## Problem

A first-in, first-out buffer (FIFO) joins a write clock of frequency $f_w$ to a slower read clock of frequency $f_r<f_w$. A burst of $B$ words arrives, one word at each of $B$ consecutive write edges. The write pointer reaches the reader, and the read pointer reaches the writer, through synchronisers. Find the smallest depth $D$ that guarantees a transfer without a write stall for every relative phase of the clocks. Evaluate it for a camera line buffer written at 150 MHz and read at 100 MHz.

## Premises and conventions

The periods are $T_w=1/f_w$ and $T_r=1/f_r$, so $T_r>T_w$. The frequency ratio is $\rho=f_r/f_w$, with $0<\rho<1$. Both clocks are strictly periodic, and their relative phase is unknown.

1. **Burst.** Words are numbered $k=0,1,\dots,B-1$. Word $k$ is due at the write edge $t=kT_w$. The FIFO is empty at $t=0$, and both sides' pointer copies show this.
2. **Reader.** At each read edge the reader takes the next word in order if its copy of the write pointer shows that the word is present. It takes at most one word per edge and is never held up from outside.
3. **Writer.** The writer knows its own count of written words and holds a delayed copy of the read count. It may write if the difference between these two counts is less than $D$. A due edge at which it may not write is a stall.
4. **Synchronisers.** A transfer decision at a clock edge uses a pointer sample taken $n$ periods of that same clock earlier. The sample includes every pointer update launched at least a time $d$ before the sampling edge. It may omit a later update, and it never shows an update that has not been made. The delay $d$ covers the output delay of the pointer register, the wire and the setup time of the sampling flip-flop. Sampled values are assumed to settle within the $n$ periods.

The depth $D$ may be any positive integer.

## Step 1: Latencies

Consider a word written at time $t$ and a read edge at time $\tau$. The decision at $\tau$ uses the sample taken at $\tau-nT_r$. By premise 4 the word is certain to be in that sample if

$$t+d\le \tau-nT_r .$$

The guaranteed forward latency is therefore

$$t_{\rm fwd}=nT_r+d .$$

The same argument for a read-pointer update, sampled by the write clock, gives

$$t_{\rm back}=nT_w+d .$$

Each latency is a threshold. An edge at least this long after the update can use it. An edge that comes sooner may have to do without it. The wait from the threshold to the next clock edge is not part of the latency and is counted separately below.

## Step 2: The latest read schedule

Word 0 is written at $t=0$. Let $e$ be the first read edge at or after $t_{\rm fwd}$. Since read edges are $T_r$ apart,

$$e=t_{\rm fwd}+uT_r,\qquad 0\le u<1 .$$

The number $u$ expresses the relative clock phase. As that phase is unknown, $u$ can take any value in this interval.

**Claim.** If the writes up to word $j$ occur on time, word $j$ is read no later than

$$e+jT_r .$$

**Proof by induction.** For $j=0$, the word is certain to be visible at $e$, so it is read at $e$ or earlier. Now suppose that word $j-1$ has been read by $e+(j-1)T_r$. Word $j$ was written at $jT_w$. At the read edge $e+jT_r$ its age is

$$e+jT_r-jT_w=e+j(T_r-T_w)\ge t_{\rm fwd},$$

because $e\ge t_{\rm fwd}$ and $T_r>T_w$. The word is thus visible at that edge, and its predecessor has already been read. Word $j$ is read at that edge or earlier. This proves the claim.

## Step 3: Condition for one write

At the edge $kT_w$ the writer has already written $k$ words. If its copy shows $R$ reads, it may write when

$$k-R<D,\qquad\text{that is,}\qquad R\ge k-D+1 .$$

For $k<D$ this holds even with $R=0$, so the first $D$ words cannot stall.

For $k\ge D$ the copy must show that word $k-D$ has been read, because the reads of words $0$ to $k-D$ number $k-D+1$. By step 2 this read occurs no later than $e+(k-D)T_r$, and its report is usable after a further $t_{\rm back}$. The write is therefore guaranteed if

$$e+(k-D)T_r+t_{\rm back}\le kT_w. \tag{1}$$

Using step 2 here is not circular: the read of word $k-D$ depends on writes earlier than word $k$. Taking the words in order, each write that satisfies (1) keeps the premise of the claim true for the next one.

## Step 4: The last word sets the depth

Move all terms of (1) to one side and define

$$g(k)=e+(k-D)T_r+t_{\rm back}-kT_w .$$

The condition is $g(k)\le0$. An increase of $k$ by one changes $g$ by

$$g(k+1)-g(k)=T_r-T_w>0 .$$

Thus $g$ is largest at the last word, $k=B-1$. If (1) holds there, it holds for every earlier word to which it applies. For $D<B$ the whole burst is free of stalls if

$$e+(B-1-D)T_r+t_{\rm back}\le(B-1)T_w .$$

Insert $e=t_{\rm fwd}+uT_r$ and divide by $T_r$, using $T_w/T_r=\rho$ and $1/T_r=f_r$:

$$f_r(t_{\rm fwd}+t_{\rm back})+u+B-1-D\le\rho(B-1).$$

Solving for $D$ gives

$$D\ge A+u,\qquad A=(B-1)(1-\rho)+f_r(t_{\rm fwd}+t_{\rm back}). \tag{2}$$

## Step 5: The condition is also necessary

So far (2) is sufficient at a given phase $u$. To show that a guarantee cannot do with less, consider the slowest case allowed by premise 4, in which every update becomes usable at its threshold and no earlier.

In this case word 0 cannot be read before $e$. The reader takes at most one word per edge, so word $j$ cannot be read before $e+jT_r$. Together with step 2, this makes $e+jT_r$ the actual read time as long as the writes are on time.

If $D<B$, the last write needs the report that word $B-1-D$ has been read. That report is not usable before

$$e+(B-1-D)T_r+t_{\rm back}.$$

If this time is later than $(B-1)T_w$, the last write stalls, unless an earlier write has stalled already. Hence (2) is necessary for a guarantee at phase $u$ whenever $D<B$.

## Step 6: All clock phases and rounding

The depth must satisfy $D\ge A+u$ for every $u$ with $0\le u<1$. This is equivalent to

$$D\ge A+1 .$$

- If $D\ge A+1$, then $D>A+u$ for every allowed $u$.
- If $D<A+1$, then $D-A<1$. A phase $u$ can be chosen below 1 but above both 0 and $D-A$. For this phase $D<A+u$, and the guarantee fails.

As $D$ is an integer, the smallest value with $D\ge A+1$ is $1+\lceil A\rceil$, where $\lceil x\rceil$ is the smallest integer not below $x$. A depth $D=B$ also suffices, since by step 3 the first $D$ words cannot stall. The result is

$$\boxed{D_{\min}=\min\Big(B,\;1+\big\lceil (B-1)(1-\rho)+f_r(t_{\rm fwd}+t_{\rm back})\big\rceil\Big)} \tag{3}$$

with $\rho=f_r/f_w$.

## Step 7: Meaning of the terms

A continuous count shows where the terms come from. Let words enter at the constant rate $f_w$ during $0\le t\le B/f_w$. Let them leave at the constant rate $f_r$ from $t_{\rm fwd}$ onwards, with each departure reported after $t_{\rm back}$. For $B/f_w\ge t_{\rm fwd}+t_{\rm back}$, the occupancy seen by the writer at the end of the burst is

$$X=B-f_r\left(\frac{B}{f_w}-t_{\rm fwd}-t_{\rm back}\right)
=B(1-\rho)+f_r(t_{\rm fwd}+t_{\rm back}).$$

The term $B(1-\rho)$ is the surplus due to the rate difference. The term $f_rt_{\rm fwd}$ counts the reads lost before the reader starts. The term $f_rt_{\rm back}$ counts the slots that are already free but not yet reported as free.

To compare $X$ with the discrete result, expand

$$A+1=B(1-\rho)-(1-\rho)+f_r(t_{\rm fwd}+t_{\rm back})+1=X+\rho .$$

Equation (3) can therefore be written as

$$D_{\min}=\min\big(B,\lceil X+\rho\rceil\big).$$

Since $0<\rho<1$, the integer $\lceil X+\rho\rceil$ equals either $\lceil X\rceil$ or $\lceil X\rceil+1$. Rounding up $X$ alone can thus leave the buffer one slot short at an unfavourable phase.

For a long burst with fixed clocks and latencies, $A/B\to1-\rho$. The rounding and the added slot contribute at most 2 to $D_{\min}$, so $D_{\min}/B\to1-\rho$ as well.

## Step 8: Spacing of successive bursts

Result (3) presumes an empty FIFO at the start of each burst. By step 2 the last word is read no later than

$$e+(B-1)T_r<t_{\rm fwd}+BT_r .$$

The writer can use the report of this read after a further $t_{\rm back}$. A separation

$$S=BT_r+t_{\rm fwd}+t_{\rm back} \tag{4}$$

between the first write edges of successive bursts therefore suffices to restore the initial state. The bound covers every phase, so the same depth serves each burst.

## Numerical illustration: camera line buffer

One line has $B=$ 1920 pixels, and each pixel is one word. The model synchronisers have an assumed decision delay of $n=$ 2 periods in each direction and an assumed launch-to-sample delay $d=$ 1 ns.

**Periods and latencies.** The write period is $T_w=$ 6.667 ns, the read period is $T_r=$ 10.000 ns, and $\rho=$ 0.6667. Step 1 gives

- $t_{\rm fwd}=nT_r+d=$ 21.000 ns,
- $t_{\rm back}=nT_w+d=$ 14.333 ns.

**Depth.** The contributions to $A$ are

| Term | Value in words |
|---|---|
| $(B-1)(1-\rho)$ | 639.667 |
| $f_r(t_{\rm fwd}+t_{\rm back})$ | 3.533 |
| $A$ | 643.200 |

Rounding $A$ up and adding one slot for the phase gives

$D_{\min}=$ **645 words**.

The continuous count is $X=$ 643.533, which rounds up to 644 words. This is one slot fewer than $D_{\min}$. By (2), the smaller buffer is guaranteed to work for phases $u\le$ 0.80, but not for larger $u$.

**Check at the last write.** The last pixel is due at $(B-1)T_w=$ 12793.33 ns. With $D_{\min}$ slots, it needs the report for word number 1274. As $u$ approaches 1, the time at which this report becomes usable approaches 12785.33 ns, which is before the write. With one slot fewer, the report for the next word is needed. Its limiting time is 12795.33 ns, which is after the write. The smaller buffer therefore stalls for phases sufficiently close to $u=1$ in the slowest case.

**Line spacing.** Equation (4) gives $S=$ 19235.3 ns. Rounded up to whole write periods, the first pixels of successive lines are 2886 write periods apart. After the 1920 pixel periods, this leaves 966 write periods without data. With this spacing, a buffer of 645 words accepts every line of the model system without a stall, whatever the relative phase of the two clocks.

The smallest depth $D_{\min}$ is plotted against the burst length $B$ for three read frequencies, with $f_w=$ 150 MHz, $n=$ 2 and $d=$ 1 ns held fixed. The shortest bursts need one slot for every word, whatever the read frequency. For longer bursts the curves separate, and the slower the reader, the deeper the buffer must be.

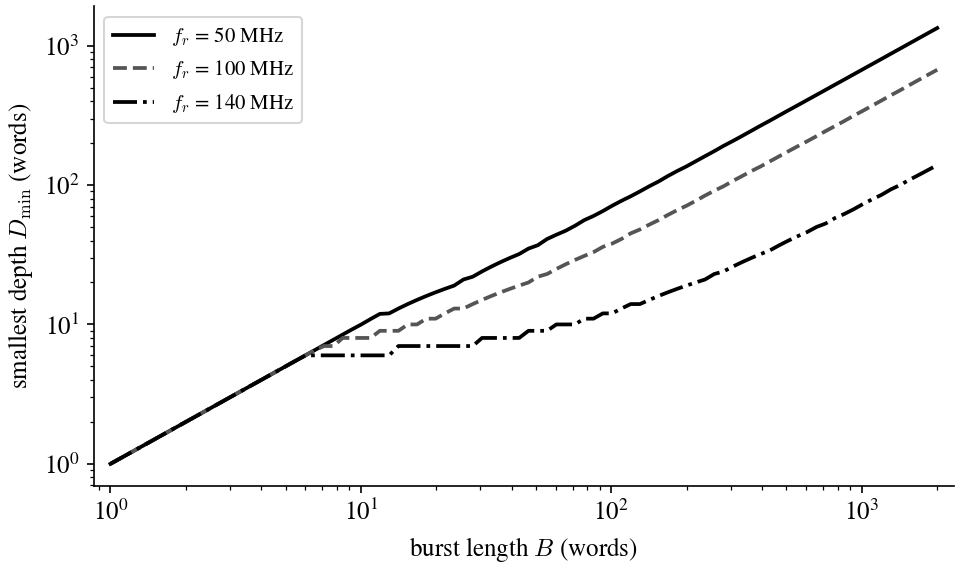

